# Expected mean squares of the three-level staggered nested design

## 1. Design, model and result

The thickness of a gate stack is measured by transmission electron microscopy on $a\ge2$ lots. Each reading uses its own cross-section specimen, and the cost is taken to be proportional to the number of readings. From every lot take two wafers, and measure two sites on the first and one site on the second. This is the **three-level staggered nested design**. It needs $3a$ readings, against $4a$ for the balanced design with two sites on both wafers.

Let $y_{ijk}$ be the reading at site $k$ of wafer $j$ in lot $i$, so that lot $i$ supplies $y_{i11}$, $y_{i12}$ and $y_{i21}$. The model is

$$y_{ijk}=\mu+L_i+W_{ij}+e_{ijk}. \tag{1}$$

Here $L_i$ is the lot effect, $W_{ij}$ the effect of a wafer within its lot, and $e_{ijk}$ the site effect. With one reading per site, the local thickness deviation and the measurement error enter as a sum, and $e_{ijk}$ stands for that sum. There are four premises.

- **P1.** The constant $\mu$ is the same for all readings, and every effect has mean zero.
- **P2.** The effects have finite variances $\sigma_L^2$, $\sigma_W^2$ and $\sigma_E^2$, one for each level.
- **P3.** Any two distinct effects are uncorrelated, within a level and between levels.
- **P4.** The numbers of wafers and sites are fixed independently of the effects.

Let $n_{ij}$ be the number of readings on a wafer and $n_i$ the number in a lot. The wafer mean $\bar y_{ij}$, the lot mean $\bar y_i$ and the grand mean $\bar y$ are averages over readings, so the first wafer has twice the weight of the second in its lot mean. Define the sums of squares

$$\begin{aligned}
SS_{\rm lot}&=\sum_i n_i(\bar y_i-\bar y)^2,\\
SS_{\rm wafer}&=\sum_{i,j} n_{ij}(\bar y_{ij}-\bar y_i)^2,\\
SS_{\rm site}&=\sum_{i,j,k}(y_{ijk}-\bar y_{ij})^2.
\end{aligned} \tag{2}$$

Each is a quadratic form in the readings. Its number of degrees of freedom is the rank of that form, and its mean square $MS$ is the sum of squares divided by the rank. The symbol $\mathbb E$ denotes expectation.

> **Predict.** A wafer carries $3/2$ sites on average. Will $\sigma_W^2$ enter the lot and wafer mean squares with the coefficient $3/2$?

One coefficient lies above $3/2$ and the other below it. The result to be derived is

$$\begin{aligned}
\mathbb E[MS_{\rm lot}]&=\sigma_E^2+\tfrac53\sigma_W^2+3\sigma_L^2,\\
\mathbb E[MS_{\rm wafer}]&=\sigma_E^2+\tfrac43\sigma_W^2,\\
\mathbb E[MS_{\rm site}]&=\sigma_E^2,
\end{aligned} \tag{3}$$

with $a-1$, $a$ and $a$ degrees of freedom, in that order.

## 2. Route A: rotate the readings of each lot

### A1. Choose three combinations

> **Predict.** Which combination of the three readings of a lot cancels both the lot effect and the wafer effects? Which combination, orthogonal to that one, still cancels the lot effect?

The two readings on the first wafer share $\mu$, $L_i$ and $W_{i1}$, so their difference removes all three. A combination cancels $\mu$ and $L_i$ when its coefficients sum to zero, and it is orthogonal to that difference when its first two coefficients are equal. These two conditions give the direction $(1,1,-2)$. The direction orthogonal to both is $(1,1,1)$. Scaling each to unit length gives

$$\begin{aligned}
u_i&=\frac{y_{i11}+y_{i12}+y_{i21}}{\sqrt3},\\
v_i&=\frac{y_{i11}+y_{i12}-2y_{i21}}{\sqrt6},\\
d_i&=\frac{y_{i11}-y_{i12}}{\sqrt2}.
\end{aligned} \tag{4}$$

The three coefficient vectors are orthonormal. Applied to every lot, (4) is therefore an orthogonal change of all $3a$ coordinates, and it preserves the rank of any quadratic form.

### A2. Rewrite the sums of squares

> **Predict.** How much does the second wafer of a lot contribute to $SS_{\rm site}$?

It contributes nothing, because its single reading equals its mean. On the first wafer the two deviations from the mean are $\pm(y_{i11}-y_{i12})/2$. Their squares add to $(y_{i11}-y_{i12})^2/2=d_i^2$.

For the wafer sum, put $D_i=\bar y_{i1}-y_{i21}$. The lot mean is $\bar y_i=(2\bar y_{i1}+y_{i21})/3$, so the two wafer means deviate from it by $D_i/3$ and $-2D_i/3$. With the weights 2 and 1, the lot contributes

$$2\left(\frac{D_i}{3}\right)^2+\left(\frac{2D_i}{3}\right)^2=\frac23D_i^2=v_i^2,$$

where the last step uses $v_i=2D_i/\sqrt6$.

For the lot sum, note that $u_i=\sqrt3\,\bar y_i$. All lots have three readings, so the average of the $u_i$ is $\bar u=\sqrt3\,\bar y$. Altogether,

$$SS_{\rm lot}=\sum_i(u_i-\bar u)^2,\qquad SS_{\rm wafer}=\sum_i v_i^2,\qquad SS_{\rm site}=\sum_i d_i^2. \tag{5}$$

The last two are sums of squares of $a$ separate coordinates, so each has rank $a$. The first involves $a$ coordinates and vanishes precisely when they are all equal, so its rank is $a-1$.

### A3. Find the variance of each combination

Substituting (1) into (4) gives

$$\begin{aligned}
\sqrt2\,d_i&=e_{i11}-e_{i12},\\
\sqrt6\,v_i&=2W_{i1}-2W_{i2}+e_{i11}+e_{i12}-2e_{i21},\\
\sqrt3\,u_i&=3\mu+3L_i+2W_{i1}+W_{i2}+e_{i11}+e_{i12}+e_{i21}.
\end{aligned} \tag{6}$$

> **Predict.** The effect $W_{i1}$ occurs in two readings. Does it add $2\sigma_W^2$ or $4\sigma_W^2$ to the variance of the lot total?

It adds $4\sigma_W^2$, since the same random variable occurs twice and its coefficient is squared. By P2 and P3, the variance of each line of (6) is the sum of the squared coefficients, each multiplied by the variance of its effect:

$$\begin{aligned}
\operatorname{Var}d_i&=\frac{(1+1)\sigma_E^2}{2}=\sigma_E^2,\\
\operatorname{Var}v_i&=\frac{(4+4)\sigma_W^2+(1+1+4)\sigma_E^2}{6}=\sigma_E^2+\tfrac43\sigma_W^2,\\
\operatorname{Var}u_i&=\frac{9\sigma_L^2+(4+1)\sigma_W^2+3\sigma_E^2}{3}=\sigma_E^2+\tfrac53\sigma_W^2+3\sigma_L^2.
\end{aligned}$$

### A4. Take expectations

By P1, $d_i$ and $v_i$ have mean zero, so their expected squares equal their variances. Summing over $a$ lots and dividing by $a$ gives the site and wafer lines of (3).

> **Predict.** The $u_i$ have the nonzero mean $\sqrt3\,\mu$. How much of their total variance is lost when they are measured from $\bar u$?

The variance of one $u_i$ is lost. Call it $\tau^2$, and use the identity

$$\sum_i(u_i-\bar u)^2=\sum_i(u_i-\sqrt3\,\mu)^2-a(\bar u-\sqrt3\,\mu)^2.$$

Different lots share no effect, so by P3 the $u_i$ are uncorrelated and $\operatorname{Var}\bar u=\tau^2/a$. The right side then has expectation $a\tau^2-\tau^2$. Dividing by $a-1$ gives $\mathbb E[MS_{\rm lot}]=\tau^2$, which is the lot line of (3).

## 3. Route B: count pairs of readings

This route starts again from (1) and (2). It treats an arbitrary nested layout with $a$ lots, $b$ wafers in total and $N$ readings, where $N>b>a\ge2$. The staggered counts are inserted in the last step.

### B1. Write the covariance matrix

Stack the readings in a column $\mathbf y$, with entries labelled by $r$ or $s$.

> **Predict.** What is the covariance of two readings on the same wafer? What is it for two wafers of the same lot?

By P3, a covariance is the sum of the variances of the shared effects. It is $\sigma_L^2+\sigma_W^2$ for two sites on one wafer, $\sigma_L^2$ for different wafers of one lot, and zero for different lots.

Let the matrix $K_L$ have the entry 1 where readings $r$ and $s$ share a lot, and 0 elsewhere. Define $K_W$ in the same way for a shared wafer. Both have ones on the diagonal. With the identity matrix $I$, the covariance matrix is

$$V=\sigma_E^2I+\sigma_W^2K_W+\sigma_L^2K_L. \tag{7}$$

### B2. Express the sums of squares by projections

For any grouping of the readings, let $P$ be the matrix that replaces each reading by the mean of its group. Its entry is $1/n_g$ when $r$ and $s$ both belong to a group $g$ of size $n_g$, and 0 otherwise. It is symmetric, and $P^2=P$ because averaging twice changes nothing further. Each group contributes 1 to its trace.

Write $P_0$ for the grouping that puts all readings together, $P_L$ for grouping by lot and $P_W$ for grouping by wafer. Leaving every reading in its own group gives $I$.

> **Predict.** What is the result of replacing readings by wafer means and then averaging over each lot?

The first operation preserves every lot total, so the result is the lot mean: $P_LP_W=P_L$. Transposing gives $P_WP_L=P_L$. The same argument applies to any two of the four groupings, and their product is the matrix of the coarser one. Consequently the differences

$$A_{\rm lot}=P_L-P_0,\qquad A_{\rm wafer}=P_W-P_L,\qquad A_{\rm site}=I-P_W$$

are symmetric and satisfy $A^2=A$. For example, $(P_W-P_L)^2=P_W-2P_L+P_L=P_W-P_L$.

The entries of the three vectors $A\mathbf y$ are the deviations that are squared in (2), each repeated once per reading. Hence

$$SS=(A\mathbf y)^{\mathsf T}(A\mathbf y)=\mathbf y^{\mathsf T}A\mathbf y.$$

A symmetric matrix with $A^2=A$ has eigenvalues 0 or 1, so its rank equals its trace. The degrees of freedom are therefore $a-1$, $b-a$ and $N-b$.

### B3. Turn expectations into traces

Let $\mathbf m$ be the vector of expected readings. Since $\mathbb E[y_ry_s]=V_{rs}+m_rm_s$, multiplying by $A_{rs}$ and summing over both indexes gives

$$\mathbb E[\mathbf y^{\mathsf T}A\mathbf y]=\operatorname{tr}(AV)+\mathbf m^{\mathsf T}A\mathbf m. \tag{8}$$

By P1, all entries of $\mathbf m$ equal $\mu$. Averaging leaves a constant vector unchanged, so each of the three differences $A$ sends $\mathbf m$ to zero. The last term of (8) vanishes, and by (7) the remaining task is to find the traces of $P$, $PK_W$ and $PK_L$.

### B4. Evaluate the traces by counting

For either matrix $K$, symmetry gives $\operatorname{tr}(PK)=\sum_{r,s}P_{rs}K_{rs}$. This is a counting rule. In each group of $P$, count the ordered pairs $(r,s)$ for which $K_{rs}=1$, including those with $r=s$. Divide by the size of the group, and add over the groups.

> **Predict.** What does the rule give when every group lies within a single wafer and $K=K_W$?

All $n_g^2$ pairs of a group count, so the trace is $\sum_g n_g^2/n_g=N$. The same holds for $K_L$ when every group lies within a single lot.

Three cases remain. Lot $i$ contains $\sum_j n_{ij}^2$ pairs that share a wafer. The whole data set contains $\sum_{i,j}n_{ij}^2$ pairs that share a wafer and $\sum_i n_i^2$ pairs that share a lot. Define accordingly

$$S_1=\sum_i\frac{\sum_j n_{ij}^2}{n_i},\qquad S_2=\frac1N\sum_{i,j}n_{ij}^2,\qquad S_3=\frac1N\sum_i n_i^2.$$

| $P$ | $\operatorname{tr}P$ | $\operatorname{tr}(PK_W)$ | $\operatorname{tr}(PK_L)$ |
|---|---|---|---|
| $P_0$ | $1$ | $S_2$ | $S_3$ |
| $P_L$ | $a$ | $S_1$ | $N$ |
| $P_W$ | $b$ | $N$ | $N$ |
| $I$ | $N$ | $N$ | $N$ |

The three columns of traces multiply $\sigma_E^2$, $\sigma_W^2$ and $\sigma_L^2$. Subtracting each row from the one below it gives

$$\begin{aligned}
\mathbb E[SS_{\rm lot}]&=(a-1)\sigma_E^2+(S_1-S_2)\sigma_W^2+(N-S_3)\sigma_L^2,\\
\mathbb E[SS_{\rm wafer}]&=(b-a)\sigma_E^2+(N-S_1)\sigma_W^2,\\
\mathbb E[SS_{\rm site}]&=(N-b)\sigma_E^2.
\end{aligned} \tag{9}$$

### B5. Insert the staggered counts

> **Predict.** Of the nine ordered pairs in a staggered lot, how many share a wafer?

Five do: four on the first wafer and one on the second. With $N=3a$ and $b=2a$, this gives $S_1=5a/3$, $S_2=5/3$ and $S_3=3$. The coefficients in (9) become

$$S_1-S_2=\tfrac53(a-1),\qquad N-S_3=3(a-1),\qquad N-S_1=\tfrac43a.$$

The degrees of freedom are $a-1$, $b-a=a$ and $N-b=a$. Dividing each line of (9) by its degrees of freedom gives (3) for the second time.

For the balanced design, $N=4a$, $b=2a$, $S_1=2a$ and $S_2=2$. Both coefficients of $\sigma_W^2$ in the mean squares are then 2, and the degrees of freedom are $a-1$, $a$ and $2a$. Staggering thus saves a quarter of the specimens, and all the degrees of freedom it gives up come from the site line.

## 4. From mean squares to variance components

> **Predict.** Is $(MS_{\rm lot}-MS_{\rm wafer})/3$ an unbiased estimator of $\sigma_L^2$?

By (3) its expectation is $\sigma_L^2+\sigma_W^2/9$, so it is biased whenever $\sigma_W^2>0$. Cancelling the wafer term requires $5/4$ of the wafer mean square. Solving (3) from the bottom line upward gives the unbiased estimators

$$\begin{aligned}
\hat\sigma_E^2&=MS_{\rm site},\\
\hat\sigma_W^2&=\tfrac34\left(MS_{\rm wafer}-MS_{\rm site}\right),\\
\hat\sigma_L^2&=\tfrac13\left(MS_{\rm lot}-\tfrac54MS_{\rm wafer}+\tfrac14MS_{\rm site}\right).
\end{aligned} \tag{10}$$

The last two can be negative. For example, $\hat\sigma_W^2<0$ if every $v_i$ vanishes while some $d_i$ does not.

Take the following made-up thickness readings for four lots of a model gate stack. All entries are in nm, and the last three columns follow from (4).

| Lot | $y_{i11}$ | $y_{i12}$ | $y_{i21}$ | $u_i$ | $v_i$ | $d_i$ |
|---|---|---|---|---|---|---|
| 1 | 3.02 | 3.06 | 2.97 | 5.2250 | 0.0572 | -0.0283 |
| 2 | 2.91 | 2.95 | 2.98 | 5.1038 | -0.0408 | -0.0283 |
| 3 | 3.10 | 3.05 | 3.15 | 5.3694 | -0.0612 | 0.0354 |
| 4 | 2.97 | 3.00 | 2.90 | 5.1211 | 0.0694 | -0.0212 |

> **Predict.** Which of the last three columns must be centred before squaring, and what are the three divisors?

By (5), the $u_i$ must be centred, and the divisors are 3, 4 and 4. The sums (5) and the quadratic forms of Route B give the same mean squares, which (10) converts into estimates.

| Level | Mean square (nm²) | Estimated variance (nm²) | Its square root (nm) |
|---|---|---|---|
| Lot | 0.0149 | 0.00363 | 0.0602 |
| Wafer | 0.00337 | 0.00191 | 0.0437 |
| Site | 8.25 × 10⁻⁴ | 8.25 × 10⁻⁴ | 0.0287 |

For these readings the lot estimate is the largest and the site estimate the smallest.

## 5. What each route assumes

### Route A: the same layout in every lot

Route A applies one rotation to all lots, so it requires every lot to have the two-plus-one layout. It uses P1 to P3 in stages. The site line needs the premises on the two site effects of the first wafer. The wafer line needs those on the wafer and site effects within a lot. The properties of $L_i$ and the absence of correlation between lots first enter with the lot line.

> **Predict.** Suppose the process drifts, adding a fixed amount $\theta_i$ to every reading in lot $i$. Which lines of (3) change?

The shift cancels from $v_i$ and $d_i$, so the wafer and site lines stand. It adds $\sqrt3\,\theta_i$ to $u_i$. With $\bar\theta$ the average shift, (5) shows that $\mathbb E[MS_{\rm lot}]$ gains $3\sum_i(\theta_i-\bar\theta)^2/(a-1)$.

### Route B: the whole covariance matrix, with free counts

Route B uses P2 and P3 at once for every pair of readings, through (7). It needs nesting, meaning that each wafer belongs to one lot, for the products in step B2. It needs P4 to treat the matrices as constants in (8). It does not need the lots to have equal layouts.

> **Predict.** One specimen from a two-site wafer is lost, independently of all the effects. Which formula survives, (3) or (9)?

Formula (9) survives. The affected lot now contributes $(1+1)/2=1$ to $S_1$, so $N=3a-1$, $b=2a$ and $S_1=\tfrac53(a-1)+1$. The site line has $a-1$ degrees of freedom, and the wafer line becomes

$$\mathbb E[MS_{\rm wafer}]=\sigma_E^2+\frac{4a-1}{3a}\,\sigma_W^2.$$

### Both routes: a common mean

Route A uses P1 to equate expected squares with variances, and Route B uses it to remove the last term of (8). Suppose instead that the second site of each first wafer lies at a position where the stack is thicker by a fixed amount $\delta$.

> **Predict.** Does this offset raise or lower the expected estimate of the wafer variance?

It lowers it. By (4), $d_i$ acquires the mean $-\delta/\sqrt2$ and $v_i$ the mean $\delta/\sqrt6$, while all $u_i$ shift equally. The expected site mean square gains $\delta^2/2$, the expected wafer mean square gains $\delta^2/6$, and the lot mean square is unchanged. The bias of $\hat\sigma_W^2$ in (10) is therefore $\tfrac34(\delta^2/6-\delta^2/2)=-\delta^2/4$.

The plot below shows the expectations of the three estimators (10) against $\delta$, with the true standard deviations set to the estimates of Section 4: $\sigma_L$ = 0.0602 nm, $\sigma_W$ = 0.0437 nm and $\sigma_E$ = 0.0287 nm. The expected site estimate rises by $\delta^2/2$, whereas the two gains nearly cancel in the lot estimate, which falls by only $\delta^2/36$. The expected wafer estimate reaches zero at $\delta=2\sigma_W$, here 0.0875 nm, and is negative for larger offsets.

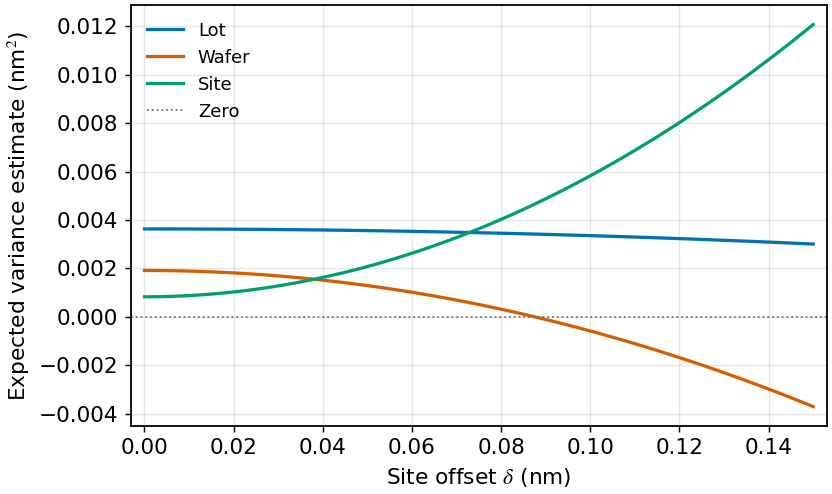

### Neither route: normality or independent mean squares

Both derivations use first and second moments alone, so (3) holds for any distributions that satisfy P1 to P4.

> **Predict.** The coefficient vectors of $u_i$ and $v_i$ are orthogonal. Does that make $u_i$ and $v_i$ uncorrelated?

It does not when $\sigma_W^2>0$. Multiplying matching coefficients in (6) gives

$$\kappa=\operatorname{Cov}(u_i,v_i)=\frac{(4-2)\sigma_W^2+(1+1-2)\sigma_E^2}{\sqrt{18}}=\frac{\sqrt2}{3}\,\sigma_W^2.$$

Now add the premise that the effects are jointly normal. For jointly normal $X$ and $Y$ of mean zero, Isserlis' theorem gives $\operatorname{Cov}(X^2,Y^2)=2\operatorname{Cov}(X,Y)^2$. The covariance of $u_i-\bar u$ with $v_l$ is $\kappa(1-1/a)$ for $l=i$ and $-\kappa/a$ otherwise. The squares of these covariances, summed over $i$ and $l$, total $(a-1)\kappa^2$. By (5),

$$\operatorname{Cov}(MS_{\rm lot},MS_{\rm wafer})=\frac{2(a-1)\kappa^2}{a(a-1)}=\frac{4\sigma_W^4}{9a}.$$

For normal effects with $\sigma_W^2>0$, the lot and wafer mean squares are therefore dependent. Their expectations are still given by (3), and the estimators (10) remain unbiased because expectation is linear.